# Void size distribution from the nucleation history

A void that was born early has had longer to grow than one born late. The sizes present at a given moment therefore record when the voids were born. This guide turns that record into a formula, then applies it to a cooling crystal in which nucleation continues to low temperature. At each **Pause**, write down your own next step before reading on.

## Premises and notation

Follow one small slice of crystal as it cools. Time $t$ starts at $0$, when the slice contains no voids.

- $R$ is the radius of a spherical void, and $f(R,t)\,dR$ is the number of voids per unit crystal volume with radius between $R$ and $R+dR$.
- $J(t)\ge 0$ is the nucleation rate: new voids per unit volume and time.
- $D_V(t)$ is the vacancy diffusivity. It depends on time through the temperature.
- $W$ is the volume a void gains per absorbed vacancy, taken as constant.
- $X(t)>0$ is the vacancy excess: the concentration far from a void minus the concentration $C_s$ at its surface.

The premises are:

1. The slice is uniform, and the voids are so dilute that each one grows in its own surroundings.
2. Diffusion around a void is quasi-steady, and the surface holds the concentration $C_s$, which is the same for all radii.
3. Voids are born with negligible radius, set to $R=0$.
4. Voids do not merge, split or vanish.

## Step 1. The growth law

In the quasi-steady state, the concentration $c(r)$ around a void obeys

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0 .$$

Two integrations give $c=A+B/r$. The conditions $c(R)=C_s$ and $c(\infty)=C_s+X$ fix both constants:

$$c(r)=C_s+X\left(1-\frac{R}{r}\right).$$

**Pause.** How many vacancies enter the void per unit time? Does the number scale with $R$ or with $R^2$?

The slope at the surface is $X/R$. Multiplying it by $D_V$ and by the area $4\pi R^2$ gives the inflow

$$4\pi R^2 D_V\frac{X}{R}=4\pi R D_V X .$$

The inflow scales with $R$, because the larger area is partly offset by a gentler slope. Each vacancy adds the volume $W$, so

$$\frac{d}{dt}\left(\frac{4\pi R^3}{3}\right)=4\pi R^2\frac{dR}{dt}=4\pi R D_V W X .$$

Division by $4\pi R$ gives the growth law

$$R\frac{dR}{dt}=P(t),\qquad P(t)=D_V(t)\,W\,X(t).$$

The quantity $P$ has the dimension of area per time and is the same for all voids in the slice. At any given moment small voids therefore gain radius faster than large ones.

## Step 2. Birth time and present size

Since $R\,dR/dt=\tfrac12\,d(R^2)/dt$, the growth law can be integrated directly. For a void born at time $s$ with $R=0$,

$$R^2=2\int_s^t P(t')\,dt' .$$

**Pause.** At fixed $t$, can two different birth times lead to the same radius?

They cannot. Because $P>0$, the integral falls strictly as $s$ rises. Each radius between $0$ and

$$R_{\max}(t)=\left[2\int_0^t P(t')\,dt'\right]^{1/2}$$

therefore belongs to one birth time $s(R,t)$. The largest voids are the oldest, and there are no voids beyond $R_{\max}$.

## Step 3. The population balance

Consider the voids with radii between $R_1$ and $R_2$, where $0<R_1<R_2$. Their number changes when voids grow in across $R_1$ or grow out across $R_2$. The number crossing a radius $R$ per unit time is $Gf$, with the growth speed $G=P/R$. Hence

$$\frac{d}{dt}\int_{R_1}^{R_2} f\,dR=(Gf)_{R_1}-(Gf)_{R_2}=-\int_{R_1}^{R_2}\frac{\partial (Gf)}{\partial R}\,dR .$$

This holds for every choice of interval, so the integrands agree:

$$\frac{\partial f}{\partial t}+\frac{\partial}{\partial R}\left(\frac{P(t)}{R}f\right)=0,\qquad R>0 .$$

**Pause.** Nucleation does not appear in this equation. Where does it enter?

It enters at the lower edge. All new voids start at $R=0$ and grow from there, so the number crossing a vanishingly small radius per unit time equals the nucleation rate:

$$\lim_{R\to0}\frac{P(t)}{R}f(R,t)=J(t).$$

The initial condition is $f(R,0)=0$.

## Step 4. Solving the balance

The combination $f/R$ appears in the growth term, which suggests the new unknown $h=f/R$. Because $P$ does not depend on $R$, substituting $f=Rh$ gives

$$R\frac{\partial h}{\partial t}+P\frac{\partial h}{\partial R}=0
\quad\Longrightarrow\quad
\frac{\partial h}{\partial t}+\frac{P}{R}\frac{\partial h}{\partial R}=0 .$$

**Pause.** Imagine riding along with one growing void. What does this equation say about the value of $h$ that you see?

Along the path of a void, $dR/dt=P/R$. The chain rule gives

$$\frac{dh}{dt}=\frac{\partial h}{\partial t}+\frac{dR}{dt}\frac{\partial h}{\partial R}=0 .$$

So $h$ keeps the value it had at birth. The edge condition states that value: $P(s)\,h=J(s)$ at the birth time $s$. Therefore

$$\frac{f(R,t)}{R}=\frac{J(s)}{P(s)},$$

or, written out,

$$\boxed{\,f(R,t)=\frac{R\,J(s)}{D_V(s)\,W\,X(s)},\qquad R^2=2\int_s^t D_V W X\,dt'\,}$$

for $0<R<R_{\max}(t)$, and $f=0$ for $R>R_{\max}(t)$.

Both $J$ and $P$ in the fraction belong to the birth time $s$. The later history enters through the relation between $s$ and $R$.

## Step 5. A second route by counting

**Pause.** Can you obtain the same formula without a differential equation for $f$? Start from the number of voids larger than $R$.

Voids larger than $R$ are those born before $s(R,t)$. Their number per unit volume is

$$N(>R)=\int_0^{s(R,t)}J(t')\,dt' .$$

The size density is minus the derivative of this count:

$$f=-\frac{\partial N(>R)}{\partial R}=-J(s)\frac{\partial s}{\partial R}.$$

Differentiating $R^2=2\int_s^tP\,dt'$ at fixed $t$ gives $2R=-2P(s)\,\partial s/\partial R$, so $\partial s/\partial R=-R/P(s)$. Insertion returns the boxed formula. The same change of variable shows that no void is lost:

$$\int_0^{R_{\max}}f\,dR=\int_0^tJ(s)\,ds .$$

**Pause.** Suppose all voids are born with the same radius $r_0>0$. What changes?

The edge condition moves to $R=r_0$ and reads $P(t)f(r_0,t)/r_0=J(t)$. Again $h=J(s)/P(s)$ at birth, and $h$ is still conserved. The expression for $f$ keeps its form. The birth time now follows from $R^2-r_0^2=2\int_s^tP\,dt'$. Setting $r_0=0$ restores the case treated here.

## Step 6. Nucleation that continues during cooling

Now choose a history that can be solved in closed form. Let the vacancy excess stay at $X_0$ for the moment; Step 7 bounds the effect of its depletion. Let the diffusivity follow an Arrhenius law with migration energy $E$, and let the slice cool from $T_0$ to $T_1$ in the time $t_1$ so that $1/T$ rises linearly:

$$\frac1T=\frac1{T_0}+\left(\frac1{T_1}-\frac1{T_0}\right)\frac{t}{t_1}.$$

With $k$ the Boltzmann constant, the exponent of the Arrhenius law is then linear in time, and

$$P(t)=P_0e^{-t/\theta},\qquad P_0=D_0WX_0,\qquad \theta=\frac{t_1}{a},\qquad a=\frac{E}{k}\left(\frac1{T_1}-\frac1{T_0}\right),$$

where $D_0$ is the diffusivity at $T_0$. Let nucleation run at a constant rate $J_0$ throughout the window.

The birth-time relation at $t=t_1$ becomes

$$R^2=2P_0\theta\left(e^{-s/\theta}-\varepsilon\right),\qquad \varepsilon=e^{-a}.$$

Solving for the exponential gives $P(s)=P_0e^{-s/\theta}=P_0\varepsilon+R^2/(2\theta)$. The boxed formula then yields

$$f(R,t_1)=\frac{J_0R}{P_0\varepsilon+R^2/(2\theta)} .$$

**Pause.** The nucleation rate is constant. Will $f$ rise all the way to $R_{\max}$, or will it have a peak inside the range?

The derivative of $f$ has the sign of $P_0\varepsilon-R^2/(2\theta)$. It changes from positive to negative at

$$R_p=\sqrt{2P_0\theta\,\varepsilon},\qquad f(R_p)=\frac{J_0\theta}{R_p}.$$

The largest radius is $R_{\max}=\sqrt{2P_0\theta(1-\varepsilon)}$. The peak lies inside the range if $\varepsilon<1-\varepsilon$, which means $\varepsilon<1/2$, or

$$t_1>\theta\ln2 .$$

This gives "prolonged" nucleation a definite meaning in the model: nucleation must last longer than the time in which the diffusivity halves. For a shorter window $f$ rises up to its edge at $R_{\max}$.

**Pause.** When were the voids at the peak born?

Setting $R=R_p$ gives $e^{-s/\theta}=2\varepsilon$, so $s_p=t_1-\theta\ln2$. At that moment the diffusivity was twice its final value. The corresponding temperature follows from the Arrhenius law:

$$\frac1{T_p}=\frac1{T_1}-\frac{k\ln2}{E}.$$

It contains neither the cooling time nor the vacancy excess. Voids smaller than $R_p$ were born after $s_p$, so they form the fraction $\theta\ln2/t_1$ of the population.

## Step 7. Accounting for the vacancies

Growing voids consume vacancies, whereas Step 6 held $X$ at $X_0$. To bound the difference, add three premises: $C_s$ is negligible and set to zero, voids are the only sink, and no vacancies are supplied during the window. Let $S$ be the number of vacancies stored in voids per unit crystal volume. Conservation then reads

$$X+S=X_0,\qquad S=\int_0^{R_{\max}}\frac{4\pi R^3}{3W}f\,dR .$$

First calculate the stored amount $S_0$ that the constant-$X_0$ model predicts at $t_1$. Put $R=\sqrt{2P_0\theta}\,y$ and $Y=\sqrt{1-\varepsilon}$. Then $f\,dR=2\theta J_0\,y\,dy/(y^2+\varepsilon)$, and

$$S_0=\frac{8\pi J_0\theta}{3W}(2P_0\theta)^{3/2}\int_0^Y\frac{y^4}{y^2+\varepsilon}\,dy .$$

Polynomial division gives $y^4/(y^2+\varepsilon)=y^2-\varepsilon+\varepsilon^2/(y^2+\varepsilon)$. Hence

$$S_0=\frac{8\pi J_0\theta}{3W}(2P_0\theta)^{3/2}\left[\frac{Y^3}{3}-\varepsilon Y+\varepsilon^{3/2}\arctan\frac{Y}{\sqrt\varepsilon}\right].$$

The mean radius follows in the same way. The integrand is now $y^2/(y^2+\varepsilon)=1-\varepsilon/(y^2+\varepsilon)$, and the total number is $J_0t_1$:

$$\bar R=\frac{2\theta}{t_1}\sqrt{2P_0\theta}\left[Y-\sqrt\varepsilon\,\arctan\frac{Y}{\sqrt\varepsilon}\right].$$

**Pause.** Depletion slows growth, and slower growth reduces depletion. Can you use this to trap the true answer between two bounds?

Keep the same nucleation rate in both cases and define $\varphi=S_0/X_0$, with $\varphi<1$.

1. From Step 1, vacancies are consumed at the rate $4\pi D_VX\int Rf\,dR$. This is proportional to $X$, so $X$ decays but stays positive.
2. Since $S\ge0$, the true excess never exceeds $X_0$. Each true void is then no larger than its partner with the same birth time in the constant-$X_0$ model.
3. The true stored amount is therefore no larger than the model's. The model's amount rises throughout the window and ends at $S_0$, so $S\le\varphi X_0$ at all times in the window.
4. Conservation gives $(1-\varphi)X_0\le X\le X_0$.

Inserting these limits in the integral for $R^2$ gives, for every birth time,

$$\sqrt{1-\varphi}\;R_{\text{model}}\le R_{\text{true}}\le R_{\text{model}} .$$

Here "true" means the solution with the vacancy balance included, under the stated premises.

## Numerical illustration: a model nitrogen-doped crystal

Take a model nitrogen-doped silicon crystal in which nucleation persists to the end of the cooling window. Nitrogen enters the model through this assumed nucleation history; it neither captures nor releases vacancies during the window.

The given conditions are cooling from $T_0=$ 1300 K to $T_1=$ 1000 K in $t_1=$ 6000 s, with $1/T$ linear in time. The following parameters are assumed:

- migration energy $E=$ 0.5 eV
- diffusivity at $T_0$: $D_0=$ 10⁻⁵ cm²/s
- volume per vacancy $W=$ 0.02 nm³
- initial vacancy excess $X_0=$ 2 × 10¹² cm⁻³
- nucleation rate $J_0=$ 30 cm⁻³ s⁻¹

**Time scale.** The Arrhenius exponent changes by $a=$ 1.34, so $\theta=$ 4480 s and $\varepsilon=$ 0.262. The halving time $\theta\ln2$ is 3110 s.

**Pause.** Is there an interior peak? Compare the halving time with the cooling time.

The window is longer than the halving time, so the peak lies inside the range. The initial growth parameter is $P_0=$ 0.0400 nm²/s. Three birth times show how the history maps onto size; the last row takes voids with half the age of those at the peak.

| Voids | Birth time (s) | Birth temperature (K) | Final radius (nm) | $f$ (cm⁻³ nm⁻¹) |
|---|---|---|---|---|
| Oldest | 0 | 1300 | 16.3 | 1.22 × 10⁴ |
| At the peak | 2890 | 1140 | 9.69 | 1.39 × 10⁴ |
| Half the peak age | 4450 | 1060 | 6.24 | 1.26 × 10⁴ |

The total density is $J_0t_1=$ 1.80 × 10⁵ cm⁻³, and the mean radius is 9.33 nm. Voids smaller than the peak radius make up 51.8 percent of the population.

At the end of the window $f$ peaks at $R_p$ and declines before it drops to zero at $R_{\max}$, whereas one third of the way through it still rises all the way to its edge. The curves show the constant-$X_0$ size distribution at $t=$ 2000 s and $t=$ 6000 s of the same cooling run, with $P_0=$ 0.0400 nm²/s, $\theta=$ 4480 s and $J_0=$ 30 cm⁻³ s⁻¹ held fixed.

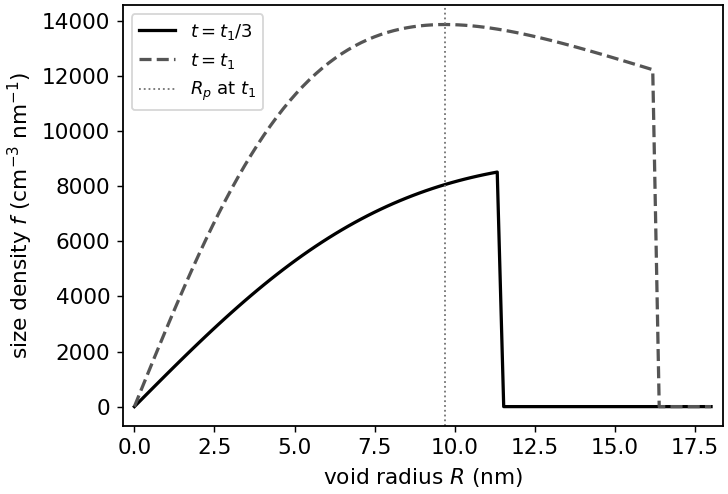

**Vacancy check.** The constant-$X_0$ model stores the fraction $\varphi=$ 0.0238 of the initial excess in voids. With depletion included, the largest radius therefore lies between 16.1 nm and 16.3 nm.

In this model crystal the most common void radius is 9.69 nm, and it belongs to voids born at 1140 K, after the slice had cooled for 2890 s.